# Cross peaks of two coupled anharmonic oscillators: limits and scaling

## Model and dimensions

I take two local modes with quantum-conserving coupling, energies in wavenumbers, $D,b>0$ and $\delta=e_1-e_2\ge0$:

$$H=\sum_{i=1}^2\left(e_ia_i^\dagger a_i-\tfrac D2a_i^{\dagger2}a_i^2\right)+b\,(a_1^\dagger a_2+a_2^\dagger a_1).$$

The one-quantum energies are $E_\pm=(e_1+e_2\pm\Omega)/2$, with $\Omega=\sqrt{\delta^2+4b^2}$. Relative to $e_1+e_2$, the states $|20\rangle,|02\rangle,|11\rangle$ lie at $\delta-D,\,-\delta-D,\,0$, and $\sqrt2\,b$ couples $|11\rangle$ to both others. The eigenvalues therefore obey

$$\lambda\left[(\lambda+D)^2-\delta^2\right]=4b^2(\lambda+D).\tag{1}$$

I define the off-diagonal anharmonicity $X=-\lambda$ for the combination state, and diagonal shifts $D_\pm=\pm\Omega-\lambda_\pm$ for the overtones. Dimensionally, $X/D$ depends on two ratios, $s=4b^2/\Omega^2$ and $D/\Omega$.

## Weak coupling

For $b\ll|\delta-D|$ I iterate (1) from the $|11\rangle$ root, $\lambda=0$:

$$X=\frac{4Db^2}{\delta^2-D^2}\left[1-\frac{4b^2(\delta^2+D^2)}{(\delta^2-D^2)^2}+\dots\right].$$

If also $D\ll\delta$, then $X\approx4Db^2/\delta^2$, with relative correction $(D^2-4b^2)/\delta^2$. For $D>\delta$, $X$ is negative. At $\delta=D\gg b$, the states $|20\rangle$ and $|11\rangle$ mix, giving $\lambda\approx\pm\sqrt2\,b+b^2/2D$; the crossover occupies $|\delta-D|\lesssim2\sqrt2\,b$.

## Weak anharmonicity and degeneracy

For $D\ll\Omega$ the combination state is the middle root. Rewriting (1) as $X=sD+X(D-X)^2/\Omega^2$, I obtain

$$X=sD\left[1+(1-s)^2D^2/\Omega^2+\dots\right].$$

The quadratic growth with $b$ thus saturates toward $D$, crossing over at $2b=\delta$.

At $\delta=0$, (1) factorises into $\lambda=-D$ and $\lambda_\pm=-D/2\pm\sqrt{4b^2+D^2/4}$. For $D\ll4b$,

$$X=D,\qquad D_\pm\approx\frac D2\mp\frac{D^2}{16b}.$$

Beyond the crossover $D=4b$, the upper root becomes $|11\rangle$-like, approaching $4b^2/D$.

## Cross-peak height

I keep population pathways, with $D\ll\Omega$, harmonic transition dipoles, no population transfer and Lorentzians of equal half-width $\gamma$. Pumping $E_+$ gives a bleach at $E_-$ and an equally strong absorption at $E_--X$. With $x$ the probe offset from $E_-$ in units of $\gamma$, and $y=X/\gamma$,

$$S(x)=\frac1{1+x^2}-\frac1{1+(x+y)^2}.$$

Expanding about the doublet's midpoint for small $y$, and about $x=0$ for large $y$, I find the maximum $A$:

$$A\approx\frac{3\sqrt3}{8}\,y\left(1-\frac{3y^2}{16}\right)\quad(y\ll1),\qquad A\approx1-\frac1{y^2}\quad(y\gg1).$$

The leading terms meet at $y=$ 1.54. The cross peak vanishes with $X$.

## Polarisation

I assume isotropic, non-rotating molecules, with unit pump and probe dipoles $\mathbf n,\mathbf m$ at angle $\theta$. Averaging around $\mathbf n$ turns $m_Z^2$ into $n_Z^2\cos^2\theta+\tfrac12(1-n_Z^2)\sin^2\theta$. Then $\langle n_Z^2\rangle=1/3$ and $\langle n_Z^4\rangle=1/5$ give the ZZZZ and ZZXX factors

$$I_\parallel=\langle n_Z^2m_Z^2\rangle=\frac{1+2\cos^2\theta}{15},\qquad I_\perp=\frac{1/3-I_\parallel}{2}=\frac{2-\cos^2\theta}{15},$$

$$r=\frac{I_\parallel-I_\perp}{I_\parallel+2I_\perp}=\frac{3\cos^2\theta-1}{5}.$$

These dipoles belong to the eigenstates. Mixing equal-length local dipoles at angle $0<\alpha<\pi$ by the rotation $\tan2\phi=2b/\delta$ gives

$$\cos^2\theta=\frac{\delta^2\cos^2\alpha}{\delta^2+4b^2\sin^2\alpha}.$$

The crossover is $\delta=2b\sin\alpha$. Far above it, $\cos^2\theta\approx\cos^2\alpha\,(1-4b^2\sin^2\alpha/\delta^2)$; far below, $r\approx-1/5+3\delta^2\cot^2\alpha/(20b^2)$.

## A model anhydride carbonyl pair

I assume $D=$ 16 cm⁻¹, $b=$ 30 cm⁻¹, $\gamma=$ 8 cm⁻¹, $\cos\alpha=$ 0.5 and the three detunings below. Energies are in cm⁻¹; $X$ comes from the middle root of (1), and $A$ from maximising $S$.

| $\delta$ | $X$ | $sD$ | $4Db^2/\delta^2$ | $A$ | $r$ |
|---|---|---|---|---|---|
| 0 | 16 | 16 | diverges | 0.806 | −0.200 |
| 60 | 8.07 | 8 | 16 | 0.555 | −0.114 |
| 300 | 0.617 | 0.615 | 0.640 | 0.0500 | −0.0544 |

The degenerate model has $D_+=$ 7.47 cm⁻¹ and $D_-=$ 8.53 cm⁻¹. In all three rows $sD$ is within one percent of $X$, whereas at the crossover $\delta=2b$ the form $4Db^2/\delta^2$ overestimates $X$ by a factor of 1.98.

The shift $X$ stays near $D$ at small detuning and turns over around $\delta=2b$ into a $\delta^{-2}$ decay, as the plot of the middle root of (1) against $\delta$ shows for $D=$ 16 cm⁻¹ and $b=$ 30 cm⁻¹. The form $sD$ is barely distinguishable from this root throughout, whereas $4Db^2/\delta^2$ approaches it only for $\delta\gg2b$ and misses the saturation.

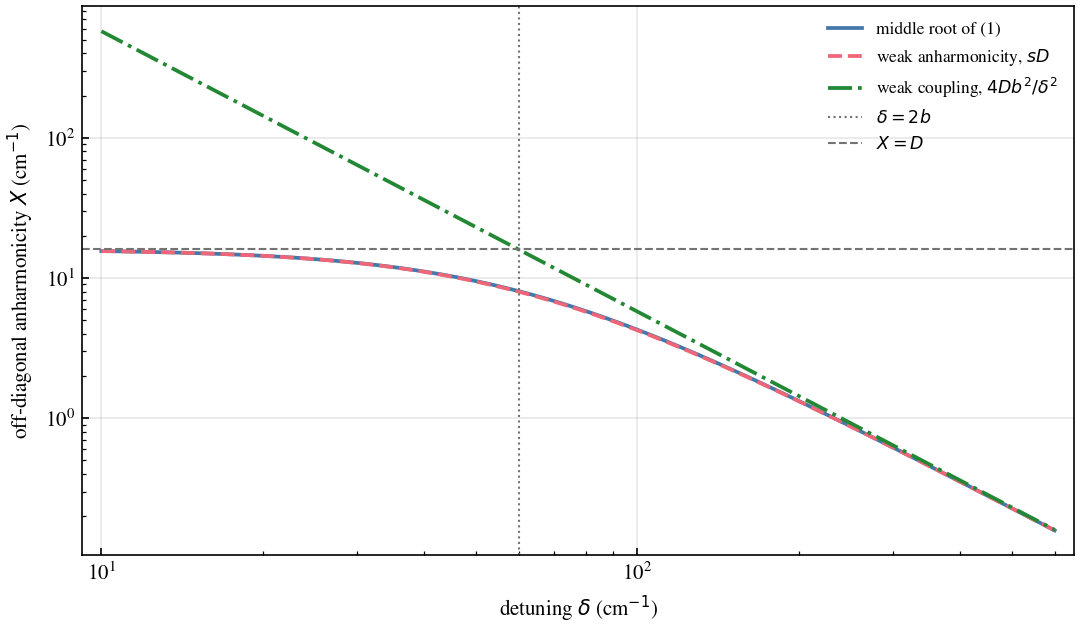

